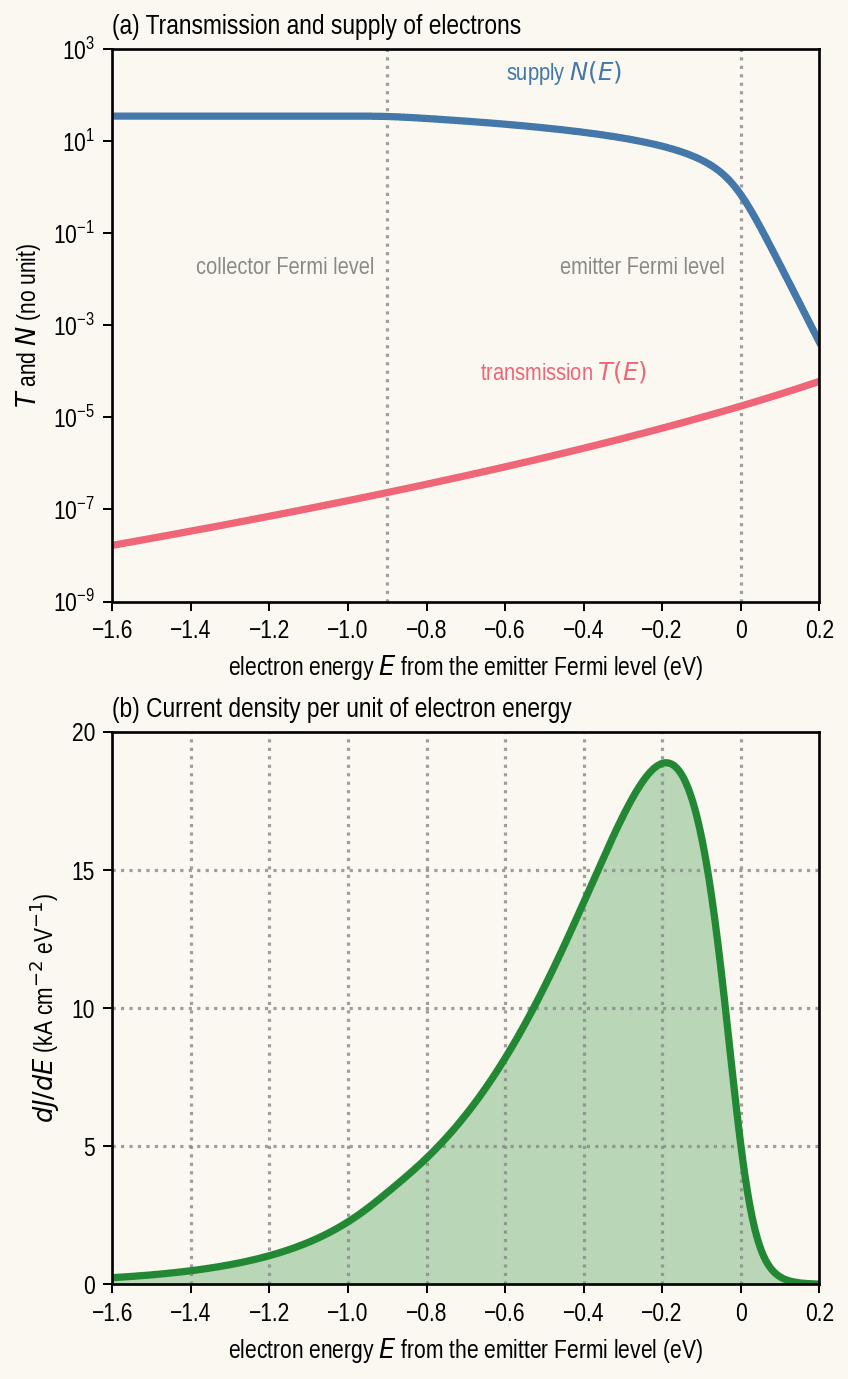

**Panel (a), blue curve between the two Fermi levels.** This is a WKB transmission and Tsu–Esaki supply calculation for 2.5 nm of a dielectric similar to hafnium oxide, at 0.9 V and 300 K. A few $k_BT$ inside this window, $N \approx -E/k_BT$: a straight line, bent only by the logarithmic axis. Hence $d\ln N/dE \approx 1/E$.

**Panel (b), the maximum.** Here the relative loss of supply balances the relative gain in transmission, so $d\ln T/dE = 1/|E_p|$, with $E_p$ the peak energy. Read $E_p$ off the axis. It gives the semiclassical traversal time

$$\tau=\int\frac{m_1}{\hbar\kappa}\,dx=\frac{\hbar}{2}\,\frac{d\ln T}{dE}=\frac{\hbar}{2|E_p|},$$

where $m_1$ is the tunnelling mass and $\kappa$ the decay constant. With $\hbar = 0.658$ eV fs, you should find about 1.7 fs, without having put in the thickness, the barrier height or $m_1$.

**Panel (a), red curve from −0.4 eV to 0.** An independent check: count the decades gained, multiply by 2.30 and divide by 0.4 eV. The inverse of this slope should match your $|E_p|$.

**Panel (a), red curve from −1.6 to −1.0 eV.** The rise is about one decade in 0.6 eV, so $\tau \approx 1.3$ fs. Deeper electrons have the larger $\kappa$ and the shorter $\tau$, even as their transmission falls.

**Panel (a), dotted line at the collector Fermi level.** Below it the supply is flat and the balance used at the maximum is lost. The peak works as a clock only while $|E_p|$ lies well above $k_BT$ and below the bias energy. The transmission here is a bare exponential; in a real junction, an energy-dependent prefactor would also shift the peak.

Time and hardware: the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
